\section{Logarithmic discharge of a gain-cell node through a drain-sensitive oxide transistor}

\subsection{Model, conventions and result}

A gain cell stores a datum as the voltage $V$ of a node that joins the gate of a read transistor to one channel terminal of a write transistor. We consider the hold state of a node written to a high level $V_0>0$. The write transistor is an n-channel oxide transistor. Its other channel terminal, the write bit line, is held at zero potential and acts as the source, so that the storage node is the drain and $V$ is the drain--source voltage. The gate is held at a constant voltage $V_G$ below threshold. Time $t$ is counted from the end of the write pulse, and $V_0$ is the node voltage at that instant.

The node has a constant total capacitance $C$ to conductors of fixed potential, and the channel of the write transistor is taken to be its sole leakage path. The elementary charge is $q>0$, the temperature $T$ is constant, and $\phi_t=k_BT/q$ is the thermal voltage. The current is counted as positive when it removes positive charge from the node, that is, when electrons travel from the source to the node.

The drain-barrier coefficient $g>0$ is defined as the fall of the threshold voltage per unit drain voltage and is taken to be constant:
\begin{equation}
V_T(V)=V_{T0}-gV .
\label{eq:gc-vt}
\end{equation}
Below threshold the electrons cross a barrier whose height above the Fermi level of the source is taken as $E_b=E_{b0}-q(V_G-V_T)/n$, with a constant slope factor $n\ge1$. In this convention a drain voltage $V$ lowers the barrier by $qgV/n$. With Boltzmann statistics the electron flux from the source is proportional to $\exp(-E_b/k_BT)$. The Fermi level of the drain lies lower by $qV$, so the opposite flux is smaller by the factor $\exp(-V/\phi_t)$. With a prefactor $I_1$ assumed independent of $V$, the net current is
\begin{equation}
I_{\mathrm{full}}(V)=I_1\exp\!\left(\frac{V_G-V_{T0}+gV}{n\phi_t}\right)\left(1-e^{-V/\phi_t}\right).
\label{eq:gc-full}
\end{equation}
For $V\gg\phi_t$ we replace the last bracket, the drain factor, by one; the error of this step is bounded in Section~\ref{sec:gc-drain}. The hold leakage is then
\begin{equation}
I(V)=I_0\exp\!\left(\frac{gV}{n\phi_t}\right)=I_0\,e^{V/V_s},
\qquad V_s=\frac{n\phi_t}{g}=\frac{nk_BT}{qg},
\label{eq:gc-law}
\end{equation}
where $I_0=I_1\exp[(V_G-V_{T0})/(n\phi_t)]$. Thus $I_0$ is the value of the exponential law extrapolated to $V=0$, and $V_s$ is the change of node voltage that changes the leakage by a factor $e$.

The result to be derived is that the node voltage follows
\begin{equation}
V_L(t)=V_0-\frac{nk_BT}{qg}\ln\!\left(1+\frac{t}{t_0}\right),
\qquad
t_0=\frac{C\,nk_BT}{q\,g\,I(V_0)}=\frac{CV_s}{I(V_0)} .
\label{eq:gc-result}
\end{equation}
The time $t_0$ is the time in which the initial current, if it stayed constant, would lower the node by $V_s$. We write $\tau=t/t_0$. The first derivation treats the charge as a continuous variable and integrates its balance equation. The second treats the leakage as a random sequence of single-electron transfers and obtains Eq.~\eqref{eq:gc-result} from the moments of a master equation, without using the first.

\subsection{First derivation: charge balance and separation of variables}
\label{sec:gc-A}

\subsubsection{Integration}

The charge on the node is $CV$ plus a constant set by the fixed potentials of the surrounding conductors. Conservation of charge, with the current of Eq.~\eqref{eq:gc-law}, gives
\begin{equation}
C\,\frac{dV}{dt}=-I_0\,e^{V/V_s},\qquad V(0)=V_0 .
\label{eq:gc-ode}
\end{equation}
The right-hand side is a smooth function of $V$, so the initial-value problem has a unique solution by the Picard--Lindel\"of theorem. It is also strictly negative, so $V$ falls monotonically and the time can be regarded as a function of the voltage. The node spends the time $C\,dV'/I(V')$ in an interval of width $dV'$ at the voltage $V'$. Adding these times from $V_0$ down to $V$ gives
\begin{equation}
t(V)=\frac{C}{I_0}\int_V^{V_0}e^{-V'/V_s}\,dV'
=\frac{CV_s}{I_0}\left(e^{-V/V_s}-e^{-V_0/V_s}\right).
\label{eq:gc-tV}
\end{equation}
We take the factor $e^{-V_0/V_s}$ out of the bracket. It combines with $I_0$ to form $I(V_0)=I_0e^{V_0/V_s}$, and the prefactor becomes $CV_s/I(V_0)=t_0$:
\begin{equation}
t(V)=t_0\left[e^{(V_0-V)/V_s}-1\right].
\label{eq:gc-tV2}
\end{equation}
Solving for the exponential gives $e^{(V_0-V)/V_s}=1+t/t_0$. The logarithm of this relation is
\begin{equation}
V(t)=V_0-V_s\ln\!\left(1+\frac{t}{t_0}\right),
\label{eq:gc-A}
\end{equation}
which is Eq.~\eqref{eq:gc-result}, since $V_s=nk_BT/(qg)$.

The current along the solution follows by differentiation:
\begin{equation}
-C\,\frac{dV}{dt}=\frac{CV_s}{t_0+t}=\frac{I(V_0)}{1+\tau}.
\label{eq:gc-It}
\end{equation}
Inserting Eq.~\eqref{eq:gc-A} in Eq.~\eqref{eq:gc-law} gives the same expression, which verifies the solution. The current has fallen to half its initial value at $t=t_0$. The argument can also be reversed. If a node of constant capacitance follows Eq.~\eqref{eq:gc-A}, eliminating $\tau$ between that equation and Eq.~\eqref{eq:gc-It} gives the current $I(V_0)e^{(V-V_0)/V_s}$. For a current that is a function of the node voltage, the logarithmic discharge and the exponential leakage law therefore imply each other over the voltages traversed.

\subsubsection{Error from the drain factor}
\label{sec:gc-drain}

Separation of variables applies equally to Eq.~\eqref{eq:gc-full}. For $0<V<V_0$ the time needed to reach $V$ is
\begin{equation}
t_{\mathrm{full}}(V)=\frac{C}{I_0}\int_V^{V_0}\frac{e^{-V'/V_s}}{1-e^{-V'/\phi_t}}\,dV' .
\label{eq:gc-tfull}
\end{equation}
On the interval of integration the factor $1/(1-e^{-V'/\phi_t})$ exceeds one and is largest at the lower limit. Replacing it by one and by that largest value, and using Eq.~\eqref{eq:gc-tV}, we obtain
\begin{equation}
0<\frac{t_{\mathrm{full}}(V)-t(V)}{t(V)}\le\frac{1}{e^{V/\phi_t}-1}.
\label{eq:gc-bound}
\end{equation}
The logarithmic law thus underestimates the time needed to reach a given level. The relative excess of the true time in this model stays within a chosen tolerance $\eta$ as long as
\begin{equation}
V\ge V_\eta=\phi_t\ln\!\left(1+\frac1\eta\right),
\qquad\text{that is,}\qquad
\tau\le e^{(V_0-V_\eta)/V_s}-1 .
\label{eq:gc-window}
\end{equation}
This is the quantitative meaning of the condition $V\gg\phi_t$. It concerns the lowest voltage reached during the hold, and it ends the range of Eq.~\eqref{eq:gc-result} before the logarithm would carry the node to zero.

\subsection{Second derivation: master equation for single-electron transfers}
\label{sec:gc-B}

\subsubsection{The counting process}

Let $j=0,1,2,\dots$ be the number of electrons that have entered the node since $t=0$. Each lowers its voltage by $q/C$, so the voltage in state $j$ is
\begin{equation}
V_j=V_0-\frac{jq}{C}=V_0-j\varepsilon V_s,
\qquad \varepsilon=\frac{q}{CV_s}.
\label{eq:gc-Vj}
\end{equation}
The number $1/\varepsilon$ counts the electrons that lower the node by $V_s$. We assume that the transfers form a Markov process: in state $j$ an electron enters during $dt$ with probability $w_j\,dt$, whatever the earlier history, and no electron leaves. The rate is the current of Eq.~\eqref{eq:gc-law}, taken at the voltage before the transfer and divided by $q$:
\begin{equation}
w_j=\frac{I(V_j)}{q}=w_0\,e^{-j\varepsilon},
\qquad w_0=\frac{I(V_0)}{q}=\frac{1}{\varepsilon t_0}.
\label{eq:gc-rate}
\end{equation}
Here $t_0$ enters as an abbreviation for $CV_s/I(V_0)$. Equation~\eqref{eq:gc-rate} is adopted for all $j$; we show below that the rates assigned to low voltages do not affect the limiting law before those voltages are reached.

The probability $P_j(t)$ of state $j$ grows by transfers out of state $j-1$ and falls by transfers into state $j+1$:
\begin{equation}
\frac{dP_j}{dt}=w_{j-1}P_{j-1}-w_jP_j,
\qquad P_j(0)=\delta_{j0},
\label{eq:gc-master}
\end{equation}
with $P_{-1}=0$. For a function $f_j$ of the state we write $\langle f\rangle=\sum_jf_jP_j$. Multiplying Eq.~\eqref{eq:gc-master} by $f_j$, summing over $j$ and shifting the index of the first sum by one gives
\begin{equation}
\frac{d\langle f\rangle}{dt}=\bigl\langle w_j\,(f_{j+1}-f_j)\bigr\rangle .
\label{eq:gc-gen}
\end{equation}
Because $w_j\le w_0$, the count $j$ is stochastically bounded by a Poisson count of mean $w_0t$, all of whose exponential moments are finite. The sums therefore converge absolutely, and the shift of index is allowed, for every $f_j$ that grows at most exponentially with $j$.

\subsubsection{Closed equations for two moments}

We choose the variable
\begin{equation}
X_j=e^{j\varepsilon}=e^{(V_0-V_j)/V_s},
\qquad\text{so that}\qquad V_j=V_0-V_s\ln X_j .
\label{eq:gc-X}
\end{equation}
Its increment in one transfer is $X_{j+1}-X_j=(e^\varepsilon-1)X_j$, while the rate of that transfer is $w_0/X_j$. The product of rate and increment is the same in every state. Equation~\eqref{eq:gc-gen} then closes and reads $d\langle X\rangle/dt=w_0(e^\varepsilon-1)$. With $X=1$ at $t=0$ and $w_0=1/(\varepsilon t_0)$, we find
\begin{equation}
\langle X\rangle=1+\beta\tau,
\qquad \beta=\frac{e^\varepsilon-1}{\varepsilon}.
\label{eq:gc-mean}
\end{equation}
The factor $\beta$ is the average of $e^x$ over $0\le x\le\varepsilon$. Hence $1<\beta<e^\varepsilon$, and $\beta\to1$ as $\varepsilon\to0$.

For the square, the increment is $(e^{2\varepsilon}-1)X_j^2$, and its product with the rate is $w_0(e^{2\varepsilon}-1)X_j$. Since $e^{2\varepsilon}-1=(e^\varepsilon-1)(e^\varepsilon+1)$, the second moment obeys
\begin{equation}
\frac{d\langle X^2\rangle}{d\tau}=\beta\,(e^\varepsilon+1)\,(1+\beta\tau).
\label{eq:gc-second}
\end{equation}
Integration from $\langle X^2\rangle=1$ at $\tau=0$ gives $\langle X^2\rangle=1+(e^\varepsilon+1)(\beta\tau+\beta^2\tau^2/2)$. The square of the mean is $1+2(\beta\tau+\beta^2\tau^2/2)$. Subtracting, and using $e^\varepsilon-1=\varepsilon\beta$, we obtain the variance
\begin{equation}
\operatorname{Var}X=\varepsilon\beta^2\,\tau\left(1+\frac{\beta\tau}{2}\right).
\label{eq:gc-var}
\end{equation}
Equations~\eqref{eq:gc-mean} and \eqref{eq:gc-var} hold for every $\varepsilon>0$, since no expansion has been made.

\subsubsection{The limit of many electrons}

We now compare the random voltage $V=V_0-V_s\ln X$ with the function $V_L=V_0-V_s\ln(1+\tau)$. Both $X$ and $1+\tau$ are at least one, and the slope of the logarithm is at most one for such arguments. The mean-value theorem gives $|\ln X-\ln(1+\tau)|\le|X-1-\tau|$. The mean square of the right-hand side is the variance of $X$ plus the square of $\langle X\rangle-1-\tau=(\beta-1)\tau$. Therefore
\begin{equation}
\bigl\langle(V-V_L)^2\bigr\rangle\le
V_s^2\left[\varepsilon\beta^2\tau\left(1+\frac{\beta\tau}{2}\right)+(\beta-1)^2\tau^2\right].
\label{eq:gc-ms}
\end{equation}
Let $\varepsilon\to0$ at fixed $V_0$, $V_s$ and $t_0$, which amounts to increasing $C$ and $I_0$ in the same proportion. Both terms in the bracket vanish at every fixed $\tau$, and so
\begin{equation}
V(t)\;\longrightarrow\;V_0-\frac{nk_BT}{qg}\ln\!\left(1+\frac{t}{t_0}\right)
\label{eq:gc-B}
\end{equation}
in mean square. This is Eq.~\eqref{eq:gc-result}, obtained as the value on which the distribution of the node voltage concentrates.

Take a level $V_m$ and a time at which $V_L>V_m$. The voltage never rises in this process, so the node has reached $V_m$ by that time if and only if $V(t)\le V_m$. By Chebyshev's inequality this event has a probability of at most $\langle(V-V_L)^2\rangle/(V_L-V_m)^2$, which vanishes with $\varepsilon$. Changing the rates of the states at or below $V_m$ alters no history that has stayed above $V_m$. The limit in Eq.~\eqref{eq:gc-B} therefore holds in probability whatever those rates are.

\subsubsection{Mean voltage at finite electron number}

The mean voltage can be enclosed without taking the limit. Put $\mu=\langle\ln X\rangle=\varepsilon\langle j\rangle$, so that $\langle V\rangle=V_0-V_s\mu$. The logarithm is concave, and Jensen's inequality gives $\mu\le\ln\langle X\rangle=\ln(1+\beta\tau)$. For a bound on the other side we put $f_j=j\varepsilon$ in Eq.~\eqref{eq:gc-gen} and apply Jensen's inequality to the convex exponential:
\begin{equation}
\frac{d\mu}{d\tau}=\bigl\langle e^{-\ln X}\bigr\rangle\ge e^{-\mu}.
\label{eq:gc-jensen}
\end{equation}
Thus $de^{\mu}/d\tau\ge1$, and with $\mu=0$ at $\tau=0$ it follows that $\mu\ge\ln(1+\tau)$. The two bounds, together with $(1+\beta\tau)/(1+\tau)\le\beta<e^\varepsilon$, give
\begin{equation}
0\le V_L-\langle V\rangle\le V_s\ln\frac{1+\beta\tau}{1+\tau}\le V_s\ln\beta<\frac{q}{C}.
\label{eq:gc-enclose}
\end{equation}
For the rates of Eq.~\eqref{eq:gc-rate}, the mean voltage lies at or below the logarithmic law, by less than the voltage step of one electron, at all times.

\subsection{Retention time}

Let the stored level be lost when the node falls to $V_m$, with $\phi_t\ll V_m<V_0$, and write $\Delta V=V_0-V_m$. Equation~\eqref{eq:gc-tV2} gives the retention time
\begin{equation}
t_r=t_0\left(e^{y}-1\right)=\frac{C\,\Delta V}{I(V_0)}\,\frac{e^y-1}{y},
\qquad y=\frac{\Delta V}{V_s}.
\label{eq:gc-tr}
\end{equation}
The first factor in the last form is the retention time for a current frozen at its initial value. The second factor exceeds one, because the leakage falls as the node discharges. At fixed $I_0$, however, a larger $g$ shortens the retention: the integrand of Eq.~\eqref{eq:gc-tV} is $\exp[-gV'/(n\phi_t)]$, which decreases with $g$ at every positive $V'$. For $g\to0$ the scale $V_s$ diverges, and Eq.~\eqref{eq:gc-result} tends to the linear discharge $V_0-I_0t/C$.

Raising the written level gives a bounded gain. Dropping the second exponential in Eq.~\eqref{eq:gc-tV} shows that, for every $V_0$ at which Eq.~\eqref{eq:gc-law} applies,
\begin{equation}
t_r=t_\infty\left(1-e^{-y}\right)<t_\infty,
\qquad t_\infty=\frac{CV_s}{I_0}\,e^{-V_m/V_s}.
\label{eq:gc-tinf}
\end{equation}
Differentiating Eq.~\eqref{eq:gc-result}, with the dependence of $t_0$ on $V_0$ included, gives two further consequences:
\begin{equation}
\frac{\partial V_L}{\partial V_0}=\frac{1}{1+\tau},
\qquad
-\frac{\partial V_L}{\partial\log_{10}t}=\frac{S}{g}\,\frac{\tau}{1+\tau},
\label{eq:gc-slopes}
\end{equation}
where $S=n\phi_t\ln10$ is the subthreshold swing. A small difference between two written levels shrinks in the same proportion as the current. For $\tau\gg1$, within the range of Eq.~\eqref{eq:gc-window}, the voltage lost per decade of time approaches $S/g$.

In the counting process the retention time is a random variable $\Theta$. It is the time of the $N$th transfer, where $N$ is the smallest integer not below $C\Delta V/q$. The waiting times in the states $j=0,\dots,N-1$ are independent and exponentially distributed, with means $1/w_j$ and variances $1/w_j^2$. Means and variances add, and both sums are geometric:
\begin{equation}
\langle\Theta\rangle=\frac{1}{w_0}\,\frac{e^{N\varepsilon}-1}{e^\varepsilon-1}
=\frac{t_0}{\beta}\left(e^{N\varepsilon}-1\right),
\qquad
\operatorname{Var}\Theta=\frac{1}{w_0^2}\,\frac{e^{2N\varepsilon}-1}{e^{2\varepsilon}-1}.
\label{eq:gc-theta}
\end{equation}
Dividing the variance by the square of the mean gives
\begin{equation}
\frac{\operatorname{Var}\Theta}{\langle\Theta\rangle^2}=\frac{\tanh(\varepsilon/2)}{\tanh(N\varepsilon/2)}.
\label{eq:gc-spread}
\end{equation}
As $\varepsilon\to0$ we have $N\varepsilon\to y$, so the mean tends to Eq.~\eqref{eq:gc-tr} and the relative spread vanishes. These sums contain no rate of a state at or below $V_m$.

\subsection{A model In$_2$O$_3$ write transistor}

Consider a model of an In$_2$O$_3$ write transistor with a channel length of 50~nm and a barrier lowering, in the sense of Eq.~\eqref{eq:gc-vt}, of 100~mV/V, at 300~K. The channel length and the material enter through $g$, $n$ and $I_0$. We assume a slope factor of 1.2, an extrapolated current $I_0$ of 1.0~aA, a node capacitance of 1~fF, a written level of 1.0~V and a lowest acceptable level of 0.5~V. All the figures that follow belong to this model and are not measured properties of In$_2$O$_3$.

The thermal voltage is 25.9~mV and the swing is 71.4~mV per decade. The voltage scale $V_s$ is 310~mV, and the initial leakage is 25.1~aA, so that $t_0$ is 12.4~s. Table~\ref{tab:gc-time} lists the discharge next to the straight line $V_0-I(V_0)t/C$ of a frozen current.

\begin{table}[h]
\centering
\caption{Discharge of the model node, from Eqs.~\eqref{eq:gc-result} and \eqref{eq:gc-It}.}
\label{tab:gc-time}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $\tau$ & $V_L$ (V) & $I$ (aA) & $V_0-I(V_0)t/C$ (V)\\
\hline
3 & 0.243 & 0.933 & 20.2 & 0.925\\
10 & 0.810 & 0.816 & 13.9 & 0.749\\
30 & 2.43 & 0.618 & 7.32 & 0.247\\
\hline
\end{tabular}
\end{table}

The retention time from Eq.~\eqref{eq:gc-tr} is 49.55~s, which is 2.49 times the frozen-current value of 19.9~s. No increase of the written level can raise it above $t_\infty$, which is 61.9~s. With the other parameters held fixed, halving $g$ lengthens the retention time to 153~s, and doubling $g$ shortens it to 5.93~s.

Integrating the charge balance gave the logarithmic law of Eq.~\eqref{eq:gc-result}, which is plotted for the model value of $g$, 100~mV/V, and for half and twice that value, with $I_0$, $n$, $C$, $T$ and $V_0$ held fixed. The model curve starts along the straight line of a frozen current, cut off here at zero, but bends away as the leakage falls and reaches $V_m$ after 49.55~s instead of 19.9~s. A larger $g$ raises the leakage at every positive voltage, so its curve lies lower throughout the hold.

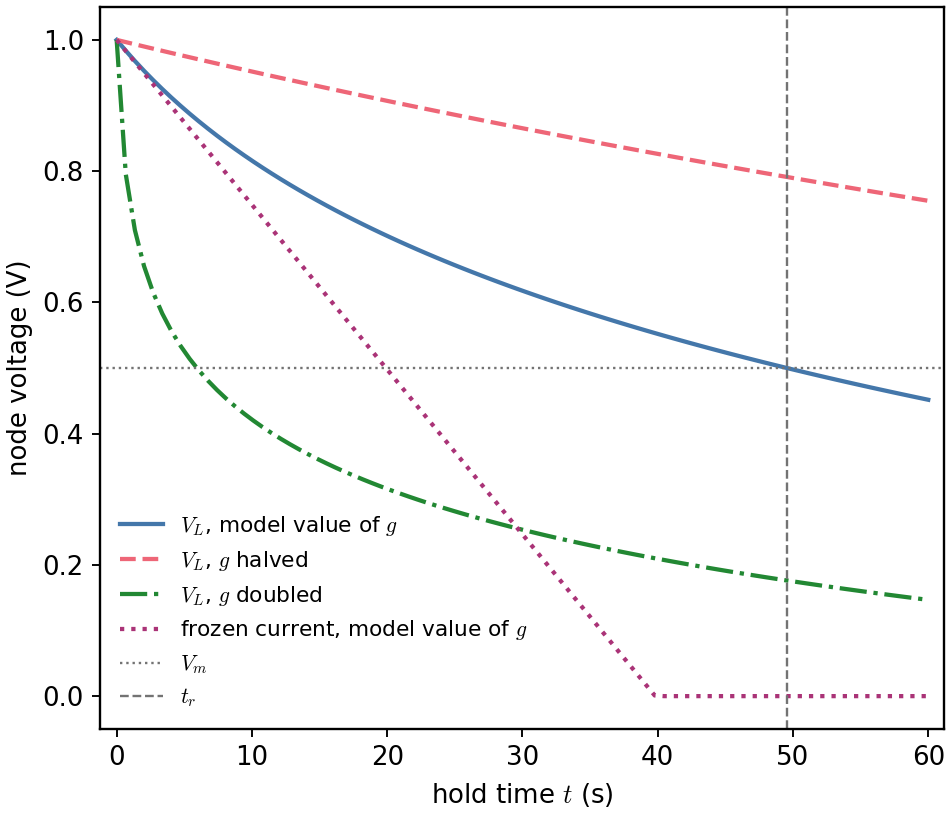

For a tolerance $\eta$ of 1\,\%, Eq.~\eqref{eq:gc-window} admits voltages down to 119~mV and values of $\tau$ up to 16.1. The whole retention interval lies inside this range. At its lower edge, numerical integration of Eq.~\eqref{eq:gc-tfull} gives a relative excess of 0.081\,\%, in agreement with the bound of Eq.~\eqref{eq:gc-bound}.

In the counting description one electron lowers the node by 0.160~mV, and $1/\varepsilon$ is 1936. By Eq.~\eqref{eq:gc-enclose} the mean voltage departs from the logarithmic law by at most 0.0801~mV. The level is lost after 3121 transfers. Equations~\eqref{eq:gc-theta} and \eqref{eq:gc-spread} give a mean retention time of 49.55~s and a relative standard deviation of 1.97\,\%.

\subsection{What each route assumes}

\paragraph{Premises common to both routes.}
The node has a constant capacitance, and the channel of the write transistor is its sole leakage path. The gate voltage, the bit-line voltage and the temperature stay fixed during the hold. The transistor remains below threshold up to $V_0$, with Boltzmann statistics, a constant slope factor and a threshold that falls linearly with the drain voltage. The parameters $I_0$, $n$ and $g$ do not change with time, and the leakage depends on the present node voltage without memory of earlier values. Finally, the voltage stays well above $\phi_t$, so that the flux of electrons back to the source can be dropped. The two derivations are independent in method, but both start from Eq.~\eqref{eq:gc-law}, and neither is a test of that law.

\paragraph{The charge-balance route.}
This route assumes in addition that the charge is continuous and that the current has the definite value $I(V)$ at each instant. It needs no premise about the statistics of the transfers and takes no limit. The exponential form of the leakage is first used when the integral in Eq.~\eqref{eq:gc-tV} is evaluated; the separation of variables requires no more than a positive, continuous function $I(V)$. For that reason the route can carry the drain factor along, and it supplies the error bound of Eq.~\eqref{eq:gc-bound} and the range of Eq.~\eqref{eq:gc-window}. Its outcome is a single curve and a single retention time.

\paragraph{The counting route.}
This route assumes instead that the charge arrives in units of $q$, in one direction, as a Markov process whose rate is fixed by the voltage before each transfer. The exponential form is used from the start: it makes the product $w_jX_j$ independent of $j$, which closes the moment equations. Equation~\eqref{eq:gc-ode} is not assumed. Putting $f_j=V_j$ in Eq.~\eqref{eq:gc-gen} gives
\begin{equation}
C\,\frac{d\langle V\rangle}{dt}=-\bigl\langle I(V)\bigr\rangle\le-I\bigl(\langle V\rangle\bigr),
\label{eq:gc-closure}
\end{equation}
where the inequality follows from the convexity of $I(V)$. The charge-balance route corresponds to replacing the mean of the current by the current at the mean voltage, and Eq.~\eqref{eq:gc-enclose} bounds the effect of that replacement by $q/C$. The counting route yields the logarithmic law itself under the further condition $\varepsilon\to0$, that is, $CV_s\gg q$. At finite $\varepsilon$ it yields the enclosure of the mean voltage, with the rates of Eq.~\eqref{eq:gc-rate} continued to all states, and the mean and spread of the retention time, which depend on the rates above $V_m$ alone.